# Echo amplitude and intensity loss for two-site jumps

**Premises and conventions.** A spin jumps instantaneously between two equally populated sites. The probability per unit time of leaving either site is $k>0$, independent of the spin state and of earlier jumps. The sites have the angular frequencies $\omega_\pm=\bar\omega\pm d$. The static field is high, and Hamiltonians are written in the rotating frame and divided by $\hbar$. Pulses are ideal and infinitely short. Couplings between spins and all other causes of relaxation are omitted.

A first pulse creates the deviation density operator $\rho=I_x$ at $t=0$, and a second pulse acts at $t=\tau$. The echo amplitude $E(2\tau)$ is the ensemble-averaged coefficient of $I_x$ at $t=2\tau$. The intensity loss is $1-E$.

## Problem 1. The action of the second pulse

For a fixed frequency $\omega$, show that each of the following experiments is described by one complex amplitude $m$, which obeys $\dot m=i\omega m$ and is turned into $m^*$ by the second pulse.

(a) Hahn echo: spin 1/2, $H=\omega I_z$, a $\pi$ pulse about $x$.

(b) Solid echo: spin 1 at its Larmor frequency, quadrupole Hamiltonian $H=\omega(I_z^2-2/3)$, a $\pi/2$ pulse about $x$.

**Solution.** The equation of motion is $\dot\rho=-i[H,\rho]$.

(a) With $\rho=pI_x+qI_y$ it gives $\dot p=-\omega q$ and $\dot q=\omega p$, so $m=p+iq$ obeys $\dot m=i\omega m$. The pulse keeps $I_x$ and reverses $I_y$, which changes $m$ into $m^*$.

(b) Define $Q=I_yI_z+I_zI_y$. For spin 1, $I_x$ connects the state with $I_z=0$ to those with $I_z=\pm1$, so that $I_zI_xI_z=0$ and $I_z^2I_x+I_xI_z^2=I_x$. Hence

$$[I_z^2,I_x]=iQ,\qquad [I_z^2,Q]=-iI_x .$$

With $\rho=pI_x+qQ$ we again find $\dot p=-\omega q$ and $\dot q=\omega p$. The pulse keeps $I_x$ and takes $I_y\to I_z$, $I_z\to-I_y$, so it reverses $Q$. Once more $m=p+iq$ becomes $m^*$, and one calculation serves for both echoes.

## Problem 2. Evolution with jumps

Let $m_+$ and $m_-$ be the contributions of the spins that occupy the two sites at time $t$. Find the propagator of the column $\mathbf m=(m_+,m_-)^T$ and apply it to the initial state.

**Solution.** Each site precesses at its own frequency, loses amplitude at the rate $k$ and gains amplitude from the other site:

$$\dot m_\pm=i(\bar\omega\pm d)\,m_\pm-k\,m_\pm+k\,m_\mp .$$

In matrix form, with scalars standing for multiples of the unit matrix,

$$\dot{\mathbf m}=(i\bar\omega-k+B)\,\mathbf m,\qquad B=\begin{pmatrix} id & k\\ k & -id\end{pmatrix}.$$

Multiplication gives $B^2=L^2$ with

$$L=\sqrt{k^2-d^2}.$$

The even and odd powers in the exponential series can therefore be summed separately. The propagator is $e^{i\bar\omega t}G(t)$, where

$$G(t)=e^{-kt}\left[\cosh Lt+\frac{\sinh Lt}{L}\,B\right].$$

The initial state is $\mathbf m(0)=\tfrac12\mathbf s$ with $\mathbf s=(1,1)^T$. Since $B\mathbf s=(k+id,\;k-id)^T$,

$$G(t)\,\mathbf s=\begin{pmatrix}u+iw\\u-iw\end{pmatrix},\qquad u=e^{-kt}\left[\cosh Lt+\frac kL\sinh Lt\right],\qquad w=e^{-kt}\,\frac dL\sinh Lt. \tag{1}$$

Both $u$ and $w$ are even in $L$, so they are real whether $L$ is real or imaginary.

## Problem 3. The echo amplitude

Derive $E(2\tau)$ and give real forms for $k>|d|$, $k<|d|$ and $k=|d|$.

**Solution.** Just before the second pulse the state is $\tfrac12e^{i\bar\omega\tau}G\mathbf s$, with $G=G(\tau)$. The pulse conjugates it, and the second interval multiplies it by $e^{i\bar\omega\tau}G$. The two phase factors containing $\bar\omega$ cancel. Because $G$ is symmetric, the sum over the sites is

$$\tfrac12\,\mathbf s^TG\,G^*\mathbf s=\tfrac12\,(G\mathbf s)^T(G\mathbf s)^*=u^2+w^2 .$$

This sum is real and thus equals the coefficient of $I_x$. Inserting (1),

$$E=u^2+w^2=e^{-2k\tau}\left[\cosh^2L\tau+\frac{2k}{L}\sinh L\tau\cosh L\tau+\frac{k^2+d^2}{L^2}\sinh^2L\tau\right].$$

With $\cosh^2L\tau=1+\sinh^2L\tau$ and $L^2+k^2+d^2=2k^2$ this becomes

$$\boxed{E(2\tau)=e^{-2k\tau}\left[1+\frac kL\sinh 2L\tau+2\,\frac{k^2}{L^2}\sinh^2L\tau\right]} \tag{2}$$

For $k>|d|$ all its terms are real. For $k<|d|$, put $L=iW$ with $W=\sqrt{d^2-k^2}$:

$$E(2\tau)=e^{-2k\tau}\left[1+\frac kW\sin 2W\tau+2\,\frac{k^2}{W^2}\sin^2W\tau\right]. \tag{3}$$

For $k=|d|$, the limit $L\to0$ gives

$$E(2\tau)=e^{-2k\tau}\left(1+2k\tau+2k^2\tau^2\right). \tag{4}$$

The echo is independent of $\bar\omega$ and of the sign of $d$.

## Problem 4. The intensity loss

Show that the echo cannot grow with $\tau$. Find the loss to lowest order in $\tau$, in $k$ and in $d$, each time holding the other two quantities fixed.

**Solution.** Differentiation of (1) gives $\dot u=-dw$ and $\dot w=du-2kw$. In the derivative of $u^2+w^2$ the terms in $d$ cancel and leave $-4kw^2$, which is not positive. Since $E(0)=1$,

$$1-E(2\tau)=4kd^2\int_0^\tau e^{-2kt}\,\frac{\sinh^2Lt}{L^2}\,\mathrm dt. \tag{5}$$

The loss vanishes for $d=0$ and for $k\to0$: it requires both a frequency difference and jumps.

For short $\tau$ the integrand is $t^2$ to lowest order, so $1-E\simeq\tfrac43kd^2\tau^3$.

To first order in $k$, set $k=0$ inside the integral, where $\sinh^2Lt/L^2$ becomes $\sin^2(dt)/d^2$:

$$1-E\simeq2k\tau\left[1-\frac{\sin 2d\tau}{2d\tau}\right]. \tag{6}$$

To order $d^2$, set $L=k$ inside the integral. The integrand becomes $(1-e^{-2kt})^2/(4k^2)$, and

$$1-E\simeq d^2\tau^2\,g(k\tau),\qquad g(a)=\frac{4a-3+4e^{-2a}-e^{-4a}}{4a^2}. \tag{7}$$

## Problem 5. The decay rate

For $d\ne0$ define

$$\frac1{T_2}=-\lim_{\tau\to\infty}\frac{\ln E(2\tau)}{2\tau}.$$

Find $1/T_2$ for all $k$, its slow and fast limits, and its maximum.

**Solution.** For $k<|d|$ the bracket in (3) is periodic in $\tau$. It equals $e^{2k\tau}(u^2+w^2)$ and has no zero, because $u$ and $w$ in (1) do not vanish together. Its logarithm is therefore bounded, and $1/T_2=k$. For $k=|d|$ the bracket in (4) is a polynomial, which gives the same rate.

For $k>|d|$, write the hyperbolic functions in (2) as exponentials:

$$E=\frac{k(k+L)}{2L^2}\,e^{-2(k-L)\tau}-\frac{d^2}{L^2}\,e^{-2k\tau}+\frac{k(k-L)}{2L^2}\,e^{-2(k+L)\tau}. \tag{8}$$

The first term decays most slowly. With $k-L=d^2/(k+L)$,

$$\boxed{\frac1{T_2}=\begin{cases}k, & k\le|d|,\\[4pt] \dfrac{d^2}{k+\sqrt{k^2-d^2}}, & k>|d|.\end{cases}} \tag{9}$$

*Slow jumps, $k\ll|d|$.* The bracket in (3) is $1+O(k/|d|)$, so $E\simeq e^{-2k\tau}$. This is the probability that no jump occurs during the time $2\tau$.

*Fast jumps, $k\gg|d|$.* The first amplitude in (8) is $1+O(d^2/k^2)$, and the other two are $O(d^2/k^2)$. Hence $E\simeq e^{-2\tau/T_2}$ with

$$\frac1{T_2}\simeq\frac{d^2}{2k}.$$

For $k\to\infty$ at fixed $d$ and $\tau$, the loss is accordingly

$$1-E\simeq\frac{d^2\tau}{k}. \tag{10}$$

*Maximum.* The first branch of (9) rises with $k$ and the second falls. The decay rate peaks at $k=|d|$, where $1/T_2=|d|$.

## Problem 6. The greatest loss at a fixed pulse spacing

Find the rate $k_*$ that minimises $E$ at fixed $d$ and $\tau$, first for $|d|\tau\ll1$ and then for $|d|\tau=1$, 2, 5 and 10.

**Solution.** For $|d|\tau\ll1$, equation (7) applies. Numerical maximisation of $g$ gives $k_*\tau$ = 0.946, where $g$ = 0.381. In this limit the pulse spacing sets $k_*$, and $d$ sets the size of the loss.

In general $E$ is a function of $k\tau$ and $|d|\tau$. Numerical minimisation of (2), continued by (3), gives:

| $\lvert d\rvert\tau$ | $k_*/\lvert d\rvert$ | $E$ at $k_*$ |
|---|---|---|
| 1 | 1.00 | 0.677 |
| 2 | 0.617 | 0.189 |
| 5 | 0.831 | 1.40 × 10⁻⁴ |
| 10 | 0.954 | 2.63 × 10⁻⁹ |

In all four cases $k_*$ lies within a factor of 2 of $|d|$. For $|d|\tau=10$ it differs by less than a tenth from the value $k=|d|$ that maximises $1/T_2$.

## Problem 7. Twofold flips and the powder average

A deuteron has an axially symmetric quadrupole coupling with the unit axis $\mathbf n$. For a field along the unit vector $\mathbf e$, its frequency in Problem 1(b) is

$$\omega=\tfrac12\,\omega_Q\left[3(\mathbf n\cdot\mathbf e)^2-1\right],\qquad \omega_Q>0 .$$

A rotation by $\pi$ about the molecular $z$ axis, called a $C_2$ flip, interchanges the axes $\mathbf n_\pm=(\pm\sin\tfrac\gamma2,\;0,\;\cos\tfrac\gamma2)$, which enclose the angle $\gamma$ with $0<\gamma<\pi$. Find $d$ as a function of orientation. Then find the echo amplitude $R$ of an isotropic powder and its loss for $k\to0$ and $k\to\infty$.

**Solution.** Half the difference of the two site frequencies is

$$d=\tfrac34\,\omega_Q\left[(\mathbf n_+\cdot\mathbf e)^2-(\mathbf n_-\cdot\mathbf e)^2\right]=\tfrac32\,\omega_Q\sin\gamma\;e_xe_z .$$

Take $y$ as the polar axis, $\mathbf e=(\sin\theta\sin\psi,\;\cos\theta,\;\sin\theta\cos\psi)$. Then

$$d=d_0\sin^2\theta\,\sin2\psi,\qquad d_0=\tfrac34\,\omega_Q\sin\gamma. \tag{11}$$

Orientations with $e_x=0$ or $e_z=0$ suffer no loss at any rate. The largest offset, $|d|=d_0$, occurs when the field bisects the $x$ and $z$ axes.

In a powder, $\mu=|\cos\theta|$ is uniform between 0 and 1, and $\psi$ is uniform. The averages of $(1-\mu^2)^2$ and $\sin^22\psi$ are $8/15$ and $1/2$, so

$$\langle d^2\rangle=\tfrac4{15}\,d_0^2 .$$

At fixed $\mu$, the reduced offset $\xi=|d|/d_0=(1-\mu^2)|\sin2\psi|$ has the density $(2/\pi)[(1-\mu^2)^2-\xi^2]^{-1/2}$ for $\xi<1-\mu^2$. Integrate over $\mu$ and substitute $\mu=\sqrt{1-\xi}\,\sin\chi$:

$$P(\xi)=\frac2\pi\int_0^{\sqrt{1-\xi}}\frac{\mathrm d\mu}{\sqrt{(1-\xi-\mu^2)(1+\xi-\mu^2)}}=\frac{2}{\pi\sqrt{1+\xi}}\,K\!\left(\frac{1-\xi}{1+\xi}\right).$$

Here $K(\kappa)=\int_0^{\pi/2}(1-\kappa\sin^2\chi)^{-1/2}\,\mathrm d\chi$ is the complete elliptic integral of the first kind with parameter $\kappa$. The powder echo is

$$R=\int_0^1P(\xi)\,E(2\tau)\big|_{d=d_0\xi}\;\mathrm d\xi. \tag{12}$$

The area of the spectrum obtained by Fourier transformation from $t=2\tau$ onward is proportional to the signal at $2\tau$. Thus $R$ is also the surviving fraction of the integrated intensity. Averaging (6) and (10) gives

$$1-R\simeq2Ck\tau\quad(k\to0),\qquad 1-R\simeq\frac{4d_0^2\tau}{15k}\quad(k\to\infty), \tag{13}$$

where

$$C=\int_0^1P(\xi)\left[1-\frac{\sin(2d_0\tau\xi)}{2d_0\tau\xi}\right]\mathrm d\xi .$$

## Problem 8. A model of dimethyl sulfone-d6

Model $(\mathrm{CD_3})_2\mathrm{SO_2}$ as two equivalent methyl groups that are interchanged by $C_2$ flips about the bisector of their S–C bonds. Assume that methyl rotation has averaged each deuteron coupling to an axially symmetric one along its S–C bond. Take the assumed model parameters $\omega_Q/2\pi$ = 40 kHz and $\gamma$ = 105°. The pulse spacing of the solid echo is $\tau$ = 3 × 10⁻⁵ s.

(a) Find $d_0$, the root-mean-square offset and the shortest possible $T_2$.

(b) Tabulate the echo against $k$ for crystals with $|d|=d_0$ and $|d|=d_0/4$, and for the powder.

(c) Estimate the flip rates that correspond to a hypothetical powder reading $R$ = 0.95.

**Solution.** Each flip carries a given deuteron from one site to the other, so $k$ is the number of flips per molecule and unit time. All values below are those of the model.

(a) Equation (11) gives $d_0$ = 1.82 × 10⁵ s$^{-1}$, so that $d_0\tau$ = 5.46. The root-mean-square offset is $\sqrt{4/15}\,d_0$ = 9.40 × 10⁴ s$^{-1}$. By (9), the shortest decay time is $T_2=1/d_0$ = 5.49 × 10⁻⁶ s, reached for $k=|d|=d_0$.

(b) Equations (2), (3) and (12) give:

| $k$ (s$^{-1}$) | $E$ for $\lvert d\rvert=d_0$ | $E$ for $\lvert d\rvert=d_0/4$ | Powder, $R$ |
|---|---|---|---|
| 10³ | 0.937 | 0.951 | 0.956 |
| 10⁴ | 0.521 | 0.658 | 0.669 |
| 5 × 10⁴ | 0.0432 | 0.495 | 0.375 |
| 2 × 10⁵ | 0.00361 | 0.760 | 0.506 |
| 10⁶ | 0.376 | 0.941 | 0.799 |
| 10⁷ | 0.906 | 0.994 | 0.974 |

Among the listed rates, the first crystal loses most at 2 × 10⁵ s$^{-1}$ and the second at 5 × 10⁴ s$^{-1}$. Each of these rates is within a fifth of that crystal's own $|d|$, so the rate of greatest loss depends on orientation. The smallest listed powder value is $R$ = 0.375, at 5 × 10⁴ s$^{-1}$, an intensity loss of 62.5 %.

(c) The function $R(k)$ is continuous, tends to 1 at both ends by (13), and falls below the reading in the table. The reading is therefore reached on both the slow and the fast side. With $C$ = 0.768, the two limits in (13) give

- slow side: $k\simeq(1-R)/(2C\tau)$ = 1090 s$^{-1}$;
- fast side: $k\simeq4d_0^2\tau/[15(1-R)]$ = 5.30 × 10⁶ s$^{-1}$.

Inserted in the full integral (12), these estimates return $R$ = 0.952 and $R$ = 0.953, so each reproduces the given loss to within a tenth of its size. A single intensity reading thus leaves two estimates of the model's flip rate, which differ by a factor of 4900.

The echo amplitude of the two crystals and of the powder is plotted against the flip rate $k$, from (2), (3) and (12) with $d_0$ = 1.82 × 10⁵ s$^{-1}$ and $\tau$ = 3 × 10⁻⁵ s. Each crystal has its minimum near its own $k=|d|$, marked by a vertical line, and all three curves approach 1 for slow and for fast flips. The horizontal line at the reading $R$ = 0.95 cuts the powder curve once on each side of its minimum, close to the two estimated rates.

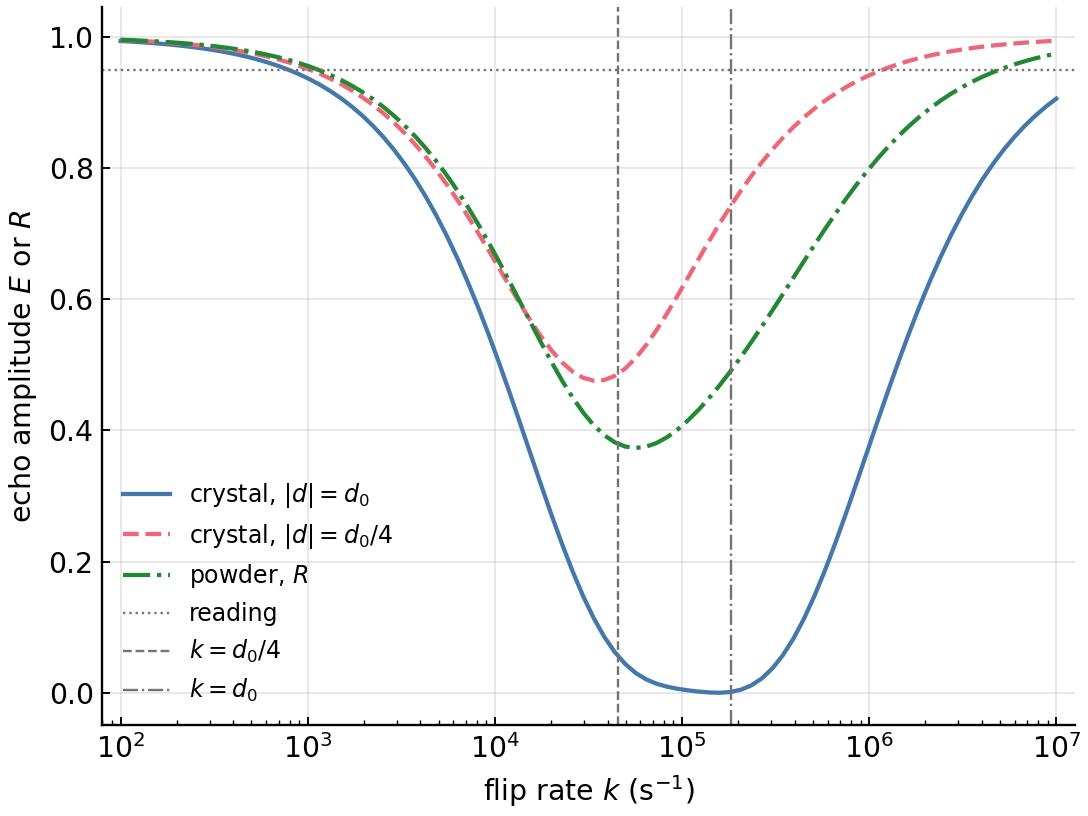

